\section{RKKY interaction between localized moments in a free-electron band}

Two localized spins that couple to the same conduction electrons acquire an interaction with each other. It follows from second-order perturbation theory in the local exchange coupling, and for a parabolic band it can be evaluated in closed form.

\subsection*{Premises and conventions}

The conduction electrons are non-interacting, have the dispersion $\varepsilon_k=\hbar^2k^2/2m$ and occupy a periodic box of volume $\Omega$ at zero temperature. Their ground state $|F\rangle$ is an unpolarized, filled Fermi sphere of radius $k_F$; the limit $\Omega\to\infty$ is taken at the end. The localized spins $\mathbf S_i$, whether they belong to $f$ or $d$ shells, are dimensionless, sit at fixed positions $\mathbf R_i$ and have no energy of their own. The coupling is
\begin{equation}
H'=J\sum_i \mathbf S_i\cdot\mathbf s(\mathbf R_i),\qquad
\mathbf s(\mathbf r)=\tfrac12\sum_{\alpha\beta}\psi^\dagger_\alpha(\mathbf r)\,\boldsymbol\sigma_{\alpha\beta}\,\psi_\beta(\mathbf r).
\label{eq:coupling}
\end{equation}
Since $\mathbf s$ is a spin density, $J$ has the dimension energy times volume. The density of states per spin and volume at the Fermi energy is
\begin{equation}
N(0)=\frac{k_F^2}{2\pi^2}\left(\frac{d\varepsilon_k}{dk}\right)^{-1}_{k_F}=\frac{mk_F}{2\pi^2\hbar^2}.
\label{eq:dos}
\end{equation}

\subsection*{Second-order effective Hamiltonian}

Without $H'$, the state $|F\rangle$ combined with any state of the localized spins has the same energy. The first-order term vanishes because $\langle F|\mathbf s|F\rangle=0$. The second-order Hamiltonian within this degenerate manifold is
\begin{equation}
H_{\rm eff}=-J^2\sum_{ij}\sum_{ab}S_i^bS_j^a\sum_{n\neq F}
\frac{\langle F|s^b(\mathbf R_i)|n\rangle\langle n|s^a(\mathbf R_j)|F\rangle}{E_n-E_F}.
\label{eq:second}
\end{equation}
With $\psi_\alpha(\mathbf r)=\Omega^{-1/2}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}c_{\mathbf k\alpha}$, the spin density connects $|F\rangle$ to the particle-hole states $|n\rangle=c^\dagger_{\mathbf k'\alpha}c_{\mathbf k\beta}|F\rangle$ with $k<k_F<k'$. Their excitation energy is $\varepsilon_{k'}-\varepsilon_k$, and
\begin{equation}
\langle n|s^a(\mathbf R_j)|F\rangle=\frac{1}{2\Omega}\,e^{-i(\mathbf k'-\mathbf k)\cdot\mathbf R_j}\,\sigma^a_{\alpha\beta}.
\end{equation}
The sum over the electron spins gives $\sum_{\alpha\beta}\sigma^b_{\beta\alpha}\sigma^a_{\alpha\beta}={\rm Tr}\,\sigma^b\sigma^a=2\delta_{ab}$, so the interaction is isotropic.

The terms with $i=j$ contain $\mathbf S_i\cdot\mathbf S_i=S_i(S_i+1)$. With a cutoff at large $k'$ they are finite constants, and they do not depend on the orientation of the spins. For a pair $i\neq j$, the orders $(i,j)$ and $(j,i)$ both contribute. Their phase factors add to a cosine, and with $\mathbf R=\mathbf R_i-\mathbf R_j$
\begin{equation}
H_{ij}=K(R)\,\mathbf S_i\cdot\mathbf S_j,\qquad K(R)=-J^2B(R),
\label{eq:pair}
\end{equation}
\begin{equation}
B(R)=\frac1{\Omega^2}\sum_{k<k_F<k'}\frac{\cos[(\mathbf k'-\mathbf k)\cdot\mathbf R]}{\varepsilon_{k'}-\varepsilon_k}.
\label{eq:B}
\end{equation}
In this convention $K<0$ is ferromagnetic and $K>0$ antiferromagnetic. The sign of $J$ drops out.

\subsection*{The momentum integrals}

For $\Omega\to\infty$ each sum becomes $\Omega\int d^3k/(2\pi)^3$. The energies depend on the magnitudes of the wave vectors, so the two directions can be averaged independently. Each average of a plane wave gives $\sin(kR)/(kR)$. Hence
\begin{equation}
B(R)=\frac{2m}{\hbar^2}\,\frac{1}{4\pi^4R^2}\,I,\qquad
I=\int_0^{k_F}\!dk\int_{k_F}^{\infty}\!dk'\,\frac{k\sin(kR)\,k'\sin(k'R)}{k'^2-k^2}.
\label{eq:I}
\end{equation}
The upper limit of the $k'$ integral is understood as the limit of a cutoff that goes to infinity after the angular average; it exists for $R>0$. The singularity at the corner $k=k'=k_F$ is integrable.

The $k'$ integral can be extended down to zero. To see this, exclude the strip $|k'-k|<\eta$. On the added square $0<k,k'<k_F$ the integrand changes sign when $k$ and $k'$ are exchanged, while the region is symmetric, so the added contribution is zero. The limit $\eta\to0$ then leaves a principal value:
\begin{equation}
I=\int_0^{k_F}\!dk\,k\sin(kR)\;{\rm P}\!\!\int_0^\infty\!dk'\,\frac{k'\sin(k'R)}{k'^2-k^2}.
\label{eq:PV}
\end{equation}
The inner integrand is even in $k'$. Partial fractions give
\begin{equation}
{\rm P}\!\!\int_0^\infty\!dk'\,\frac{k'\sin(k'R)}{k'^2-k^2}
=\frac14\,{\rm P}\!\!\int_{-\infty}^{\infty}\!dk'\,\sin(k'R)\left[\frac1{k'-k}+\frac1{k'+k}\right].
\end{equation}
Substitute $u=k'\mp k$ and expand $\sin(uR\pm kR)$. The term with $\cos(uR)/u$ is odd and vanishes, and $\int_{-\infty}^{\infty}du\,\sin(uR)/u=\pi$. Each of the two terms therefore gives $\pi\cos(kR)$, and the inner integral equals $\tfrac{\pi}{2}\cos(kR)$.

The remaining integral is elementary. With $x=2k_FR$,
\begin{equation}
I=\frac\pi4\int_0^{k_F}\!dk\,k\sin(2kR)
=\frac\pi4\left[\frac{\sin(2kR)}{4R^2}-\frac{k\cos(2kR)}{2R}\right]_0^{k_F}
=\frac{\pi}{16R^2}\,(\sin x-x\cos x).
\label{eq:Ires}
\end{equation}
Insert this in Eq.~(\ref{eq:I}) and use $R^4=x^4/(16k_F^4)$:
\begin{equation}
B(R)=\frac{m}{32\pi^3\hbar^2R^4}(\sin x-x\cos x)
=\frac{mk_F^4}{2\pi^3\hbar^2}\,\frac{\sin x-x\cos x}{x^4}.
\end{equation}
With Eq.~(\ref{eq:dos}) the pair interaction becomes
\begin{equation}
\boxed{\;H_{ij}=-J^2N(0)\,\frac{k_F^3}{\pi}\,F(2k_FR)\,\mathbf S_i\cdot\mathbf S_j,\qquad
F(x)=\frac{\sin x-x\cos x}{x^4}.\;}
\label{eq:rkky}
\end{equation}

\subsection*{Sign and range}

For $x\to0$ the numerator of $F$ is $x^3/3+O(x^5)$, so $F\to1/(3x)$ and the interaction is ferromagnetic. The numerator $g(x)=\sin x-x\cos x$ has the derivative $g'(x)=x\sin x$. It rises from zero on $(0,\pi)$ and falls on $(\pi,3\pi/2)$ from $g(\pi)=\pi$ to $g(3\pi/2)=-1$. The first sign change therefore lies at the root of $\tan x=x$ in this second interval, $x_1=4.493$, and the coupling is ferromagnetic for all $0<2k_FR<x_1$.

For large $x$, $F(x)=-\cos x/x^3+\sin x/x^4$, and the first term gives
\begin{equation}
K(R)=\frac{J^2N(0)}{8\pi}\,\frac{\cos(2k_FR)}{R^3}+O(R^{-4}).
\label{eq:asym}
\end{equation}

\subsection*{Check of the prefactor}

Replace the localized spins by a smooth, uniform density $n_S$ of parallel classical spins of length $S$. Since $x^2F(x)=-\frac{d}{dx}(\sin x/x)$, the integral $\int_0^\infty x^2F\,dx$ equals 1, and the pair energy per volume is
\begin{equation}
\frac{n_S^2S^2}{2}\int d^3R\,K(R)
=-\frac{n_S^2S^2}{2}\,J^2N(0)\frac{k_F^3}{\pi}\,\frac{4\pi}{(2k_F)^3}
=-\frac{N(0)}{4}\,(Jn_SS)^2 .
\end{equation}
The same energy follows directly. The electrons feel a uniform splitting $h=Jn_SS$ between the two spin directions. Moving a density $\delta$ of electrons from the upper to the lower spin band costs the kinetic energy $\delta^2/N(0)$ and gains $h\delta$, to second order in $h$. The minimum lies at $\delta=N(0)h/2$ and has the energy $-N(0)h^2/4$, in agreement with the pair sum.

\subsection*{Illustration: two Mn moments in Cu}

Model two Mn moments in Cu as equal spins $S$ in a free-electron band with $k_F=1.36$ \AA$^{-1}$, at a chosen separation $R=5$ \AA. The band mass is assumed to be $m/m_e=1$, and the exchange coupling is assumed to be $J=10$ eV\,\AA$^3$. The results below belong to this model.

Equation~(\ref{eq:dos}) gives $N(0)=9.04$ eV$^{-1}$\,nm$^{-3}$ per spin. The first sign change lies at $R_1=x_1/(2k_F)=1.65$ \AA. At the chosen separation $2k_FR=13.6$, and Eq.~(\ref{eq:rkky}) gives
\begin{equation}
K=0.129\ {\rm meV},\qquad K/k_B=1.50\ {\rm K}.
\end{equation}
The leading term of Eq.~(\ref{eq:asym}) alone gives 0.147 meV at this distance.

The plot below shows $K(R)$ from Eq.~(\ref{eq:rkky}) and its leading term from Eq.~(\ref{eq:asym}), with $k_F=1.36$ \AA$^{-1}$, $m/m_e=1$ and $J=10$ eV\,\AA$^3$ held fixed. The full coupling changes from ferromagnetic to antiferromagnetic at $R_1$, whereas the leading term is still negative there. At larger separations both curves oscillate about zero with a rapidly falling amplitude and draw together.

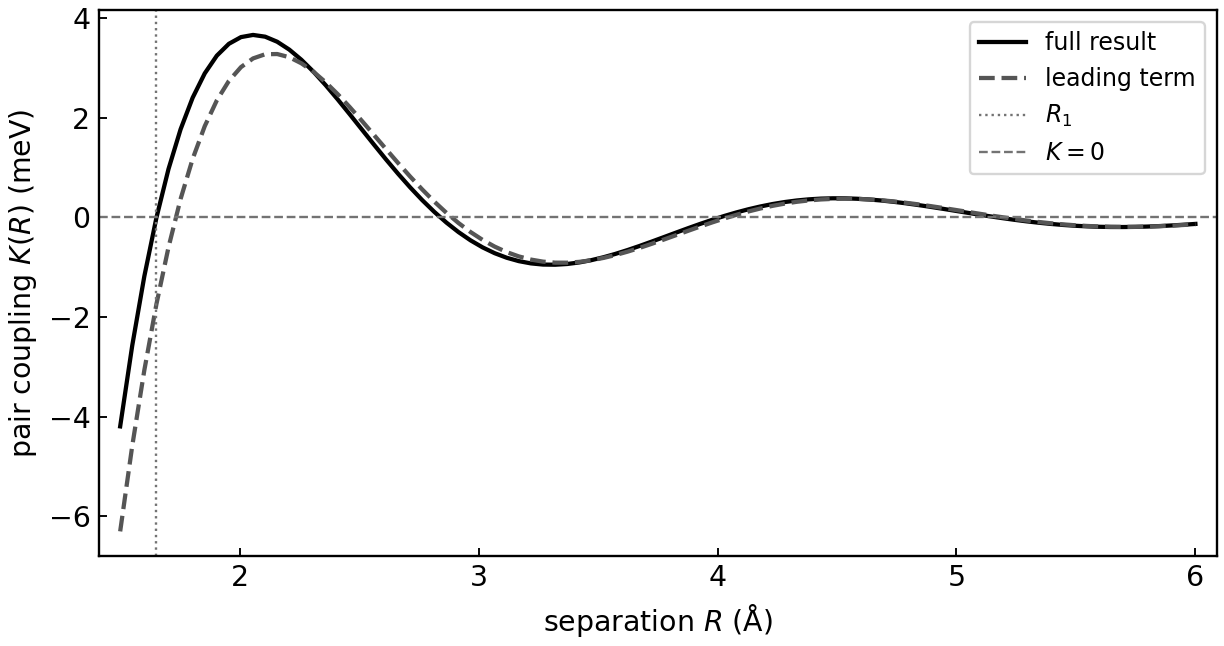

The coupling is positive, hence antiferromagnetic. With the total spin $T$ of the pair, $\mathbf S_i\cdot\mathbf S_j=\tfrac12[T(T+1)-2S(S+1)]$, so the ground state is the singlet $T=0$. The triplet $T=1$ lies above it by $K$, whatever the value of $S$. The pair in this model thus has a singlet-triplet gap of 0.129 meV.